# Magnon-assisted tunnelling: linear zero-bias anomaly and its slope ratio

## 1. Premises and conventions

A tunnel junction has two identical ferromagnetic electrodes, L and R, on either side of an insulating barrier. The temperature is zero.

**Spin labels.** Each interface carries $N_s$ local spins of length $S$, all aligned in the ground state. In each electrode, M denotes the electron spin direction parallel to the local spins of that electrode, and m the opposite direction. Directions refer to spin, not to magnetic moment.

**Electrons.** The densities of states per spin at the Fermi level are $\rho_M$ and $\rho_m$. They are constant over the energies opened by the bias. With the mean $\bar\rho=(\rho_M+\rho_m)/2$, the polarisation is

$$P=\frac{\rho_M-\rho_m}{\rho_M+\rho_m},\qquad \rho_M=\bar\rho(1+P),\qquad \rho_m=\bar\rho(1-P),\qquad |P|<1 .$$

**Bias.** The elementary charge is $e>0$. For $V>0$ the chemical potential of L lies above that of R by $eV$, so electrons flow from L to R. The current $I$ is counted positive for this flow. Conductance means the differential conductance $G=dI/dV$.

**Tunnelling.** Rates are taken to lowest order in the tunnelling operator (Fermi's golden rule). Magnons are the sole excitations that exchange energy with a tunnelling electron. Each magnon relaxes before the next tunnelling event, so every event starts from the magnon vacuum.

**Magnons.** The interface magnons are two-dimensional, gapless and quadratic in wave number. Their spectrum is the same at both interfaces.

## 2. The exchange-assisted amplitude

Let $k$ label orbital states of L and $p$ those of R. The spin-dependent part of the tunnelling operator for transfer from L to R is

$$H_J=\sum_{\alpha=L,R}\sum_{i=1}^{N_s}\sum_{kp}J^{\alpha i}_{pk}\;c_p^\dagger\,(\mathbf S_{\alpha i}\cdot\boldsymbol\sigma)\,c_k .$$

Here $c_k$ is a two-component spinor, $\boldsymbol\sigma$ are the Pauli matrices and $\mathbf S$ is in units of $\hbar$. The Hermitian conjugate describes transfer from R to L.

Choose the $z$ axis along the local spins of interface $\alpha$. With $S^\pm=S_x\pm iS_y$ and $\sigma^\pm=(\sigma_x\pm i\sigma_y)/2$, multiplying out gives

$$\mathbf S\cdot\boldsymbol\sigma=S_z\sigma_z+S^-\sigma^++S^+\sigma^- .$$

The three terms act on the aligned state as follows.

- $S_z\sigma_z$ leaves the local spins aligned. It belongs to elastic tunnelling.
- $S^+\sigma^-$ gives zero, because $S_z$ already has its largest value. There is no magnon to absorb.
- $S^-\sigma^+$ lowers one local spin and raises the electron spin. This is magnon emission.

On the aligned state, $S_i^-=\sqrt{2S}\,b_i^\dagger$, where $b_i^\dagger$ creates one spin deviation at site $i$. In terms of magnon modes $\mathbf q$,

$$b_i^\dagger=\frac1{\sqrt{N_s}}\sum_{\mathbf q}e^{-i\mathbf q\cdot\mathbf R_i}\,b_{\mathbf q}^\dagger .$$

The amplitude for transfer $k\to p$ with emission of magnon $\mathbf q$ is therefore

$$M^\alpha_{pk\mathbf q}=\sqrt{\frac{2S}{N_s}}\sum_iJ^{\alpha i}_{pk}\,e^{-i\mathbf q\cdot\mathbf R_i}.$$

**Premise of a rough interface.** Averaged over the pairs $(k,p)$ at given energies, amplitudes at different sites are uncorrelated, and each site has the same mean square $J^2$. The terms with $i\ne j$ in $|M|^2$ then average to zero. The $N_s$ diagonal terms give

$$g^2\equiv\overline{|M^\alpha_{pk\mathbf q}|^2}=\frac{2S}{N_s}\,N_sJ^2=2SJ^2 .$$

Thus $g^2$ does not depend on $\mathbf q$. It is taken as independent of energy in the bias window and equal at the two interfaces.

## 3. Spin selection rule

The operator $\mathbf S\cdot\boldsymbol\sigma$ commutes with $S_z+\sigma_z/2$, so the total spin along $z$ is conserved. Emission lowers the local spin by one unit. The electron must gain one unit, from $-1/2$ to $+1/2$ along the axis of the emitting interface:

> An electron that emits a magnon at interface $\alpha$ enters the barrier with spin antiparallel to the local spins of $\alpha$ and leaves with spin parallel to them.

The matrix element of $\sigma^+$ between these two spin states is 1. The rule holds for either direction of electron flow.

## 4. Constant magnon density of states

Let the magnon energy be $\varepsilon=Dq^2$, with stiffness $D$. An interface of area $A$ has $A\,q\,dq/(2\pi)$ modes between $q$ and $q+dq$. Since $d\varepsilon=2Dq\,dq$,

$$n(\varepsilon)=\frac{A}{4\pi D},$$

which is independent of $\varepsilon$. The number of modes equals the number of spins. With one spin per cell of area $a^2$, $A=N_sa^2$. A circular zone filled up to the cutoff $\varepsilon_m$ must satisfy $n\,\varepsilon_m=N_s$, hence

$$\varepsilon_m=\frac{4\pi D}{a^2},\qquad n=\frac{N_s}{\varepsilon_m}\quad(0<\varepsilon<\varepsilon_m).$$

For large $N_s$ the sum over modes becomes an integral with this density.

## 5. Golden-rule current

Take $V>0$ and measure energies from the chemical potential of R. An electron starts in a filled state $E_k<eV$ of L, ends in an empty state $E_p>0$ of R, and emits a magnon of energy $\varepsilon_q$. Let $\rho_i$ and $\rho_f$ be the densities of states of the initial and final spin. The rate for emission at one interface is

$$\Gamma=\frac{2\pi}{\hbar}g^2\rho_i\rho_f\sum_{\mathbf q}\int_{-\infty}^{eV}\!dE_k\int_0^\infty\!dE_p\;\delta(E_k-E_p-\varepsilon_q).$$

The delta function fixes $E_p=E_k-\varepsilon_q$. The condition $E_p>0$ then requires $\varepsilon_q<E_k<eV$. This interval has length $eV-\varepsilon_q$ if $\varepsilon_q<eV$, and is empty otherwise.

Transfer from R to L contributes nothing. It would start at $E_p<0$ and end at $E_k>eV$, which requires an energy gain, while emission costs energy.

For $eV<\varepsilon_m$ the current $I=e\Gamma$ is

$$I=\frac{2\pi e}{\hbar}g^2n\,\rho_i\rho_f\int_0^{eV}(eV-\varepsilon)\,d\varepsilon=\frac{\pi e}{\hbar}\,g^2n\,\rho_i\rho_f\,(eV)^2 .$$

Differentiation with respect to $V$ gives

$$G=\frac{2\pi e^2}{\hbar}\,g^2n\,\rho_i\rho_f\;eV .$$

The bias enters linearly because each increase of $eV$ admits the emission of every magnon with energy below $eV$, and the number of these modes is $n\,eV$. The ratio $I/V$ is also linear, with half the slope of $dI/dV$.

For $eV>\varepsilon_m$ the upper limit of the integral is $\varepsilon_m$. Then $dI/dV$ contains $n\varepsilon_m=N_s$ in place of $n\,eV$, and the growth stops.

For $V<0$ the electrodes exchange roles. The current changes sign, and $eV$ in $G$ is replaced by $e|V|$. What remains is to find $\rho_i\rho_f$ for each interface, alignment and polarity.

## 6. Counting the channels

Take up as the direction of the local spins of L, and let electrons flow from L to R.

**Parallel alignment.** The local spins of R also point up. Emission at either interface takes the electron from down to up. Down is m in L, and up is M in R. Each interface contributes $\rho_m\rho_M$.

**Antiparallel alignment.** The local spins of R point down, so up is m in R and down is M in R.

- Emission at L takes the electron from down to up: from m in L to m in R. The product is $\rho_m^2$.
- Emission at R takes it from up to down: from M in L to M in R. The product is $\rho_M^2$.

| Alignment | Magnon at L | Magnon at R | Sum |
|---|---|---|---|
| parallel | $\rho_m\rho_M$ | $\rho_m\rho_M$ | $2\rho_M\rho_m$ |
| antiparallel | $\rho_m^2$ | $\rho_M^2$ | $\rho_M^2+\rho_m^2$ |

The four kinds of final state (magnon at L or R, in either alignment) belong to separate events or to orthogonal magnon states. Rates at the two interfaces therefore add without interference. The same orthogonality separates them from elastic events.

With reversed flow, the two antiparallel entries exchange places and the parallel entries stay the same. Both sums are unchanged, so for identical interfaces the inelastic conductance is even in $V$.

## 7. The slope ratio

Write the inelastic conductance as $s|V|$. Sections 5 and 6 give

$$s_{\uparrow\uparrow}=\frac{2\pi e^3}{\hbar}g^2n\;2\rho_M\rho_m,\qquad s_{\uparrow\downarrow}=\frac{2\pi e^3}{\hbar}g^2n\,(\rho_M^2+\rho_m^2).$$

Insert the densities in terms of $P$:

$$2\rho_M\rho_m=2\bar\rho^2(1-P^2),\qquad \rho_M^2+\rho_m^2=\bar\rho^2\left[(1+P)^2+(1-P)^2\right]=2\bar\rho^2(1+P^2).$$

The common factors cancel:

$$\boxed{\;r\equiv\frac{s_{\uparrow\downarrow}}{s_{\uparrow\uparrow}}=\frac{1+P^2}{1-P^2}\;}\qquad(e|V|<\varepsilon_m).$$

The ratio is 1 for $P=0$ and grows without bound as $|P|\to1$. In that limit one spin density vanishes. The parallel spin-flip channel then lacks either initial or final states, while one antiparallel channel keeps both.

The polarisation $P$ runs along the horizontal axis of the figure, and the curve gives the slope ratio $r$ for identical interfaces at $e|V|<\varepsilon_m$. The ratio leaves the value 1 with zero slope, so a weak polarisation hardly separates the two alignments. It then rises ever more steeply as $P$ approaches 1.

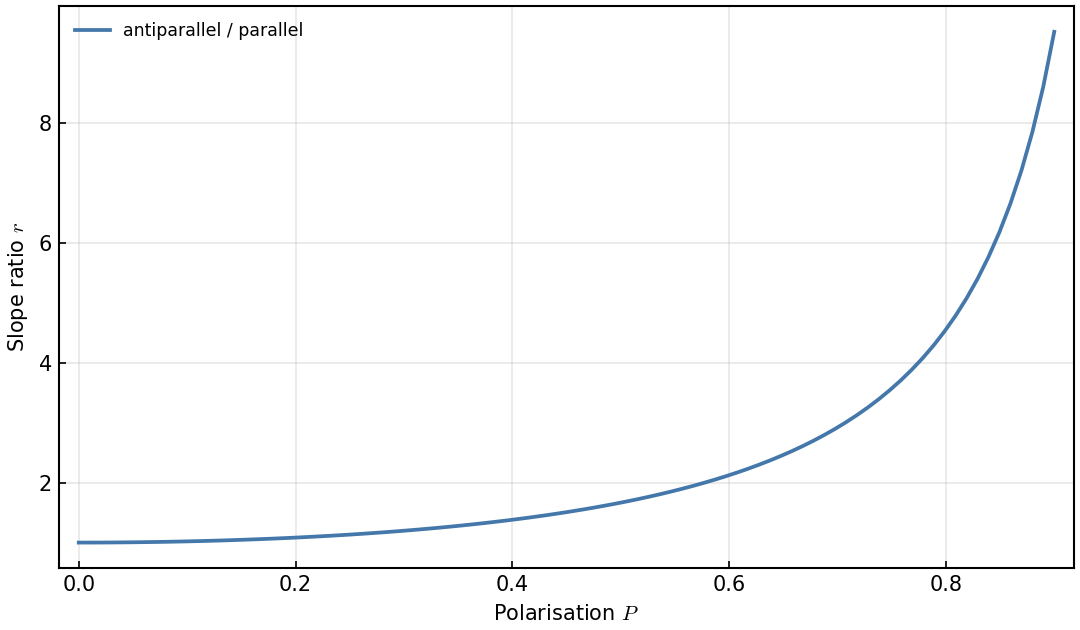

The ratio is even in $P$. It does not matter whether the spin direction of the local moments has the larger or the smaller density of states at the Fermi level. Solving for the polarisation gives

$$P^2=\frac{r-1}{r+1}.$$

## 8. Check by rotating one electrode

Let the local spins of R make an angle $\theta$ with those of L. In the spin basis of L, the densities of states form the matrices

$$\hat\rho_L=\begin{pmatrix}\rho_M&0\\0&\rho_m\end{pmatrix},\qquad \hat\rho_R=U\hat\rho_LU^\dagger,\qquad U=\begin{pmatrix}\cos\frac\theta2&-\sin\frac\theta2\\ \sin\frac\theta2&\cos\frac\theta2\end{pmatrix}.$$

The spin operator of emission is $F_L=\sigma^+$ at L and $F_R=U\sigma^+U^\dagger$ at R. Summing the squared spin matrix elements, weighted by the initial and final densities, replaces $\rho_i\rho_f$ by $\mathrm{Tr}(\hat\rho_RF_\alpha\hat\rho_LF_\alpha^\dagger)$.

At L, the initial density is $\rho_m$, and the final density is the up component of $\hat\rho_R$, which is $\bar\rho(1+P\cos\theta)$. At R, the initial density is the component of $\hat\rho_L$ antiparallel to the spins of R, which is $\bar\rho(1-P\cos\theta)$, and the final density is $\rho_M$. The sum is

$$\bar\rho^2\left[(1-P)(1+P\cos\theta)+(1+P)(1-P\cos\theta)\right]=2\bar\rho^2(1-P^2\cos\theta).$$

At $\theta=0$ and $\theta=\pi$ this reproduces the two sums of Section 6.

## 9. Unequal interface couplings

Drop the premise that the two interfaces couple equally, and keep the electrode densities identical. Let $\gamma_\alpha=g_\alpha^2n_\alpha$ be the value of $g^2n$ at interface $\alpha$, with $e|V|$ below both cutoffs. In units of $2\pi e^3/\hbar$, the table of Section 6 gives

$$s_{\uparrow\uparrow}=\rho_M\rho_m(\gamma_L+\gamma_R),$$

$$s_{\uparrow\downarrow}(V>0)=\gamma_L\rho_m^2+\gamma_R\rho_M^2,\qquad s_{\uparrow\downarrow}(V<0)=\gamma_L\rho_M^2+\gamma_R\rho_m^2 .$$

The antiparallel slope now depends on polarity if $\gamma_L\ne\gamma_R$ and $P\neq0$. Its mean over the two polarities is $(\rho_M^2+\rho_m^2)(\gamma_L+\gamma_R)/2$. Divided by $s_{\uparrow\uparrow}$, this mean gives

$$\frac{\rho_M^2+\rho_m^2}{2\rho_M\rho_m}=\frac{1+P^2}{1-P^2}.$$

The polarity-averaged ratio thus retains the form found for equal couplings.

## 10. Link to the elastic magnetoresistance

Return to equal couplings and add elastic tunnelling. The premise for this part is a spin-conserving amplitude with mean square $t^2$, equal for both spins and both alignments. The longitudinal term $S_z\sigma_z$ is set to zero in this model.

For each spin the golden rule gives $I=(2\pi e/\hbar)\,t^2\rho_i\rho_f\,eV$. Spin is conserved, so parallel alignment connects M to M and m to m, while antiparallel alignment connects M to m and m to M:

$$G^0_{\uparrow\uparrow}=\frac{2\pi e^2}{\hbar}t^2(\rho_M^2+\rho_m^2),\qquad G^0_{\uparrow\downarrow}=\frac{2\pi e^2}{\hbar}t^2\,2\rho_M\rho_m .$$

The two density sums are those of Section 6 with the alignments exchanged, because emission flips the spin. Define the dimensionless coupling $\lambda=N_sg^2/t^2$ and

$$\kappa=\frac{e\,g^2n}{t^2}=\frac{e\lambda}{\varepsilon_m}.$$

Then $s_{\uparrow\uparrow}=\kappa G^0_{\uparrow\downarrow}$ and $s_{\uparrow\downarrow}=\kappa G^0_{\uparrow\uparrow}$, so that

$$G_{\uparrow\uparrow}(V)=G^0_{\uparrow\uparrow}+\kappa|V|\,G^0_{\uparrow\downarrow},\qquad G_{\uparrow\downarrow}(V)=G^0_{\uparrow\downarrow}+\kappa|V|\,G^0_{\uparrow\uparrow}.$$

It also follows that $G^0_{\uparrow\uparrow}/G^0_{\uparrow\downarrow}=r$. The slope ratio and the elastic conductance ratio coincide under these premises. The ratio of the slopes relative to their own zero-bias conductances is

$$\frac{s_{\uparrow\downarrow}/G^0_{\uparrow\downarrow}}{s_{\uparrow\uparrow}/G^0_{\uparrow\uparrow}}=r^2 .$$

Define the differential tunnel magnetoresistance as $\mathcal T=(G_{\uparrow\uparrow}-G_{\uparrow\downarrow})/G_{\uparrow\downarrow}$. Subtracting the two conductances gives $(G^0_{\uparrow\uparrow}-G^0_{\uparrow\downarrow})(1-\kappa|V|)$. Division by $G_{\uparrow\downarrow}=G^0_{\uparrow\downarrow}(1+\kappa r|V|)$ yields

$$\mathcal T(V)=(r-1)\,\frac{1-\kappa|V|}{1+\kappa r|V|},\qquad \mathcal T(0)=r-1=\frac{2P^2}{1-P^2}.$$

For $P\ne0$ and $\kappa|V|<1$, the numerator falls and the denominator grows with $|V|$. The magnetoresistance therefore has a cusp-shaped maximum at zero bias.

## 11. Illustration: a model CoFeB/MgO/CoFeB junction

The junction is a model with the premises above, at zero temperature and biases up to 0.1 V. Its parallel zero-bias conductance is given as 1 mS. The following parameters are assumed:

- polarisation $P=$ 0.6;
- magnon stiffness $D=$ 100 meV Å²;
- spacing of the interface spins $a=$ 2.8 Å;
- coupling $\lambda=$ 0.3.

**Range.** The magnon cutoff is $\varepsilon_m=4\pi D/a^2=$ 160 meV. It exceeds $e|V|$ throughout the bias range, so the linear law applies.

**Slope ratio.** The polarisation gives $r=(1+P^2)/(1-P^2)=$ 2.12. The antiparallel zero-bias conductance is $G^0_{\uparrow\uparrow}/r=$ 0.471 mS.

**Slopes.** With $\kappa=e\lambda/\varepsilon_m=$ 1.87 V⁻¹,

- parallel: $s_{\uparrow\uparrow}=\kappa G^0_{\uparrow\downarrow}=$ 0.881 mS/V;
- antiparallel: $s_{\uparrow\downarrow}=\kappa G^0_{\uparrow\uparrow}=$ 1.87 mS/V.

The resulting differential conductances and magnetoresistance are:

| Bias (V) | Parallel (mS) | Antiparallel (mS) | $\mathcal T$ (%) |
|---|---|---|---|
| 0 | 1 | 0.471 | 112 |
| 0.05 | 1.04 | 0.564 | 85.1 |
| 0.1 | 1.09 | 0.658 | 65.4 |

Between zero bias and 0.05 V, the antiparallel conductance rises by 0.0936 mS and the parallel conductance by 0.0440 mS. The quotient of these rises is 2.12, which is the slope ratio $r$ of the model junction.